Appendix. The T tensor of rank n and the octupole–octupole energy of a CF₄ dimer

Problem

Each molecule of a CF₄ dimer is modelled as a rigid, unpolarizable set of five point charges in vacuum. In the molecular frame, four charges q lie at (d/√3)(1, 1, 1), (d/√3)(1, −1, −1), (d/√3)(−1, 1, −1) and (d/√3)(−1, −1, 1), and a charge −4q lies at the carbon site, the origin. The assumed parameters are q = −0.2 e, where e is the elementary charge, and d = 0.13 nm. All numerical results belong to this model. The vector from the carbon of molecule A to the carbon of molecule B is X = Ru, with u a unit vector and R = 0.5 nm. The temperature is Θ = 300 K.

(a) Derive a closed form for the tensor T(n) = ∇ⁿ(1/R). Show that it is symmetric and traceless, count its independent components, and find the sum of the squares of all its Cartesian components.

(b) List the components of T(6) for u along z and evaluate their sum of squares.

(c) Find the octupole–octupole energy U when both molecular frames are parallel to the laboratory frame, for u along the twofold axis (0, 0, 1) and along the threefold axis (1, 1, 1)/√3.

(d) Find the root mean square of U over independent, uniformly distributed orientations, and the orientational free energy that U produces for classical rotors at temperature Θ.

Conventions

SI units are used, with κ = 1/(4πε₀), so that κe² = 1.440 eV nm. The gradient acts on X, and R > 0. Repeated Cartesian indices are summed, a dot denotes contraction over all indices, and uⁿ is the n-fold tensor product of u. The double factorial is (2k − 1)!! = 1·3·…·(2k − 1), with (−1)!! = 1.

Solution

(a) Closed form, trace and full contraction

Write 1/R = f(s), where s = X·X/2 and f(s) = (2s)^(−1/2). The k-th derivative of f is

f⁽ᵏ⁾ = (−1)ᵏ (2k − 1)!!/R²ᵏ⁺¹.

Since ∂_a s = X_a and ∂_a X_b = δ_ab, each differentiation either raises the order of the derivative of f and supplies a factor X_a, or turns an existing factor X_b into δ_ab. After n differentiations, a term with m Kronecker deltas therefore contains n − 2m factors X and the derivative f⁽ⁿ⁻ᵐ⁾. Each choice of m index pairs arises once. Substituting X = Ru gives

T(n) = [(−1)ⁿ/Rⁿ⁺¹] Σ_m (−1)ᵐ (2n − 2m − 1)!! {δᵐ uⁿ⁻²ᵐ}.   (1)

Here m runs from 0 to the integer part of n/2, and the braces denote the sum over the n!/[2ᵐ m! (n − 2m)!] distinct ways of placing m index pairs on deltas and the remaining indices on factors u.

The tensor is symmetric because partial derivatives commute. Contracting any two of its indices produces a derivative of ∇²(1/R), which is zero for R > 0, so it is traceless.

Let P be the orthogonal projector onto the symmetric traceless tensors of a given rank. It leaves T(n) unchanged. A term containing a delta is orthogonal to every traceless tensor, so P annihilates it. Applying P to Eq. (1) thus leaves the term m = 0:

T(n) = (−1)ⁿ (2n − 1)!! P(uⁿ)/Rⁿ⁺¹.   (2)

A component of a symmetric tensor is specified by the numbers of its x, y and z indices, which gives (n + 1)(n + 2)/2 distinct components. The n(n − 1)/2 trace conditions

T_…zz = −T_…xx − T_…yy

express each component with two or more z indices through components with fewer. The n + 1 components with no z index and the n components with one z index remain free. A symmetric traceless tensor of rank n, such as T(n), therefore has 2n + 1 independent components.

Contracting T(n) with uⁿ gives the n-th derivative of 1/R along the line of centres:

uⁿ·T(n) = (∂/∂R)ⁿ(1/R) = (−1)ⁿ n!/Rⁿ⁺¹.   (3)

For u along z, this is the component T_zz…z.

To obtain the sum of squares, insert Eq. (1) for one factor of T(n)·T(n). Every term with a delta takes a trace of the other factor and vanishes. The remaining term follows from Eq. (3):

T(n)·T(n) = (2n − 1)!! n!/R²ⁿ⁺² = (2n)!/(2ⁿ R²ⁿ⁺²).   (4)

The last step uses (2n)! = 2ⁿ n! (2n − 1)!!. The result is independent of u.

(b) The tensor of rank 6

The 3⁶ Cartesian components of T(6) reduce to 28 by symmetry and to 13 by the trace conditions. Equation (1) becomes

R⁷ T(6) = g₀u⁶ + g₁{δu⁴} + g₂{δ²u²} + g₃{δ³},   (5)

with g₀ = 11!! = 10395, g₁ = −9!! = -945, g₂ = 7!! = 105 and g₃ = −5!! = -15. The three braces contain 15, 45 and 15 terms.

For u along z, a term survives if every x index is paired with another x, and every y with another y, on deltas. The z indices may lie on deltas or on factors u. Counting these placements gives the nonzero components below. The multiplicity N includes index permutations and the exchange of x and y.

R⁷ T_zzzzzz = g₀ + 15g₁ + 45g₂ + 15g₃ = 720, N = 1

R⁷ T_xxzzzz = g₁ + 6g₂ + 3g₃ = -360, N = 30

R⁷ T_xxxxzz = 3g₂ + 3g₃ = 270, N = 30

R⁷ T_xxyyzz = g₂ + g₃ = 90, N = 90

R⁷ T_xxxxxx = 15g₃ = -225, N = 2

R⁷ T_xxxxyy = 3g₃ = -45, N = 30

The first entry equals 6!, as Eq. (3) requires. The squares of the entries, weighted by N, add up to 7.48 × 10⁶, which equals the value 12!/2⁶ of Eq. (4). At R = 0.5 nm,

T_zzzzzz = 92160 nm⁻⁷,  T(6)·T(6) = 1.23 × 10¹¹ nm⁻¹⁴.

(c) Energy at fixed orientation

Let r_i and r′_j be the positions of the charges q_i of A and q_j of B, each measured from its own carbon. The Coulomb energy between the molecules is

U_tot = κ Σ_ij q_i q_j/|X + r′_j − r_i|.

Its Taylor series in r′_j − r_i converges for R > 2d, which the data satisfy. Define the moment tensors M_A(l) = Σ_i q_i r_iˡ, and likewise M_B(l′). The term of order n in the series is

κ Σ_(l + l′ = n) [(−1)ˡ/(l! l′!)] [M_A(l) M_B(l′)]·T(n).

Because T(n) is traceless, each moment may be replaced by its traceless part. In the model, the total charge and the dipole vanish, and the second moment (4qd²/3)δ_ab has no traceless part. The series therefore begins at n = 6, with l = l′ = 3.

Define the octupole tensor as Ω = (5/2) P M(3). In the molecular frame, the nonzero components of M(3) are the six permutations of xyz, each equal to 4q(d/√3)³, so M(3) is already traceless. The six corresponding components of Ω equal

Ω₀ = 10qd³/(3√3) = −8.46 × 10⁻⁴ e nm³ = −1.35 × 10⁻⁴⁹ C m³,

and Ω·Ω = 6Ω₀². Since (2/5)²/(3! 3!) = 1/15², the octupole–octupole energy is

U = −(κ/15²) (Ω_A Ω_B)·T(6).   (6)

Its natural scale is

E₀ = κΩ₀²/R⁷ = (1.440 eV nm)(−8.46 × 10⁻⁴ nm³)²/(0.5 nm)⁷ = 0.132 meV.

For parallel frames, Eq. (6) contains 6 × 6 equal terms, so

U = −(4/25) E₀ R⁷ T_xxyyzz.

For a general direction u, Eq. (5) and u·u = 1 give

R⁷ T_xxyyzz = g₀ u_x²u_y²u_z² + g₁(u_x²u_y² + u_y²u_z² + u_z²u_x²) + g₂ + g₃.

Along the twofold axis this is g₂ + g₃ = 90, and

U = −14.4 E₀ = −1.90 meV.

Along the threefold axis it is g₀/27 + g₁/3 + g₂ + g₃ = 160, and

U = −25.6 E₀ = −3.37 meV.

Both energies are negative and vary as R⁻⁷, so the octupole–octupole force is attractive in both arrangements.

The expression for T_xxyyzz at general u also gives U between and beyond these two axes, plotted here for parallel frames at R = 0.5 nm with u = ((sin θ)/√2, (sin θ)/√2, cos θ). As u tilts away from the twofold axis at θ = 0, the attraction first almost vanishes and then reaches its greatest strength on the threefold axis. At larger θ the energy changes sign and rises to 3.08 meV at u = (1, 1, 0)/√2, where the force is repulsive.

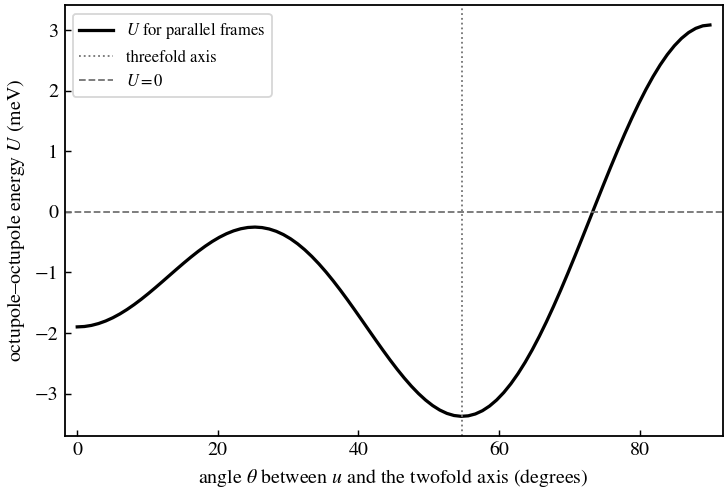

(d) Average over orientations

Let ⟨…⟩ denote the uniform average over orientations. The symmetric traceless tensors of rank 3 carry an irreducible representation of the rotation group, of dimension 7. By Schur's lemma, ⟨Ω⟩ = 0 and

⟨Ω_abc Ω_a′b′c′⟩ = λ P_abc,a′b′c′.

The trace of P is 7, so 7λ = Ω·Ω and λ = 6Ω₀²/7.

The molecules are averaged independently. Hence ⟨U⟩ = 0, and the square of Eq. (6) acquires one projector for each molecule. Both projectors leave T(6) unchanged, because it is symmetric and traceless in each triple of indices. The mean square thus reduces to the full contraction of Eq. (4):

⟨U²⟩ = (κλ/15²)² T(6)·T(6) = (6/7)² [12!/(2⁶ × 15⁴)] E₀² = 108.6 E₀².   (7)

The root mean square is

U_rms = 10.42 E₀ = 1.37 meV.

With β = 1/(k_BΘ), the orientational free energy relative to free rotors is

w = −k_BΘ ln⟨exp(−βU)⟩.

A quarter turn of one molecule about a twofold axis reverses its Ω and therefore the sign of U. The values U and −U are thus equally probable, and ⟨exp(−βU)⟩ = ⟨cosh βU⟩. To second order in βU, and with k_BΘ = 25.85 meV,

w = −⟨U²⟩/(2k_BΘ) = −0.03649 meV.   (8)

By Eq. (7), this is an attraction proportional to Ω₀⁴/(ΘR¹⁴).

The full contraction also bounds the error of Eq. (8). The Cauchy–Schwarz inequality applied to Eq. (6) gives, for every orientation,

|U| ≤ (κ/15²) 6Ω₀² √[T(6)·T(6)] = 7U_rms.

The function (cosh ξ − 1)/ξ² increases with |ξ| from the value 1/2 at ξ = 0. With η = βU_rms = 0.0531, it follows that

1 + η²/2 ≤ ⟨cosh βU⟩ ≤ 1 + (cosh 7η − 1)/7².

To all orders in βU, the free energy produced by the octupole–octupole term of the model therefore lies between −0.03689 meV and −0.03647 meV, an interval that contains the second-order value.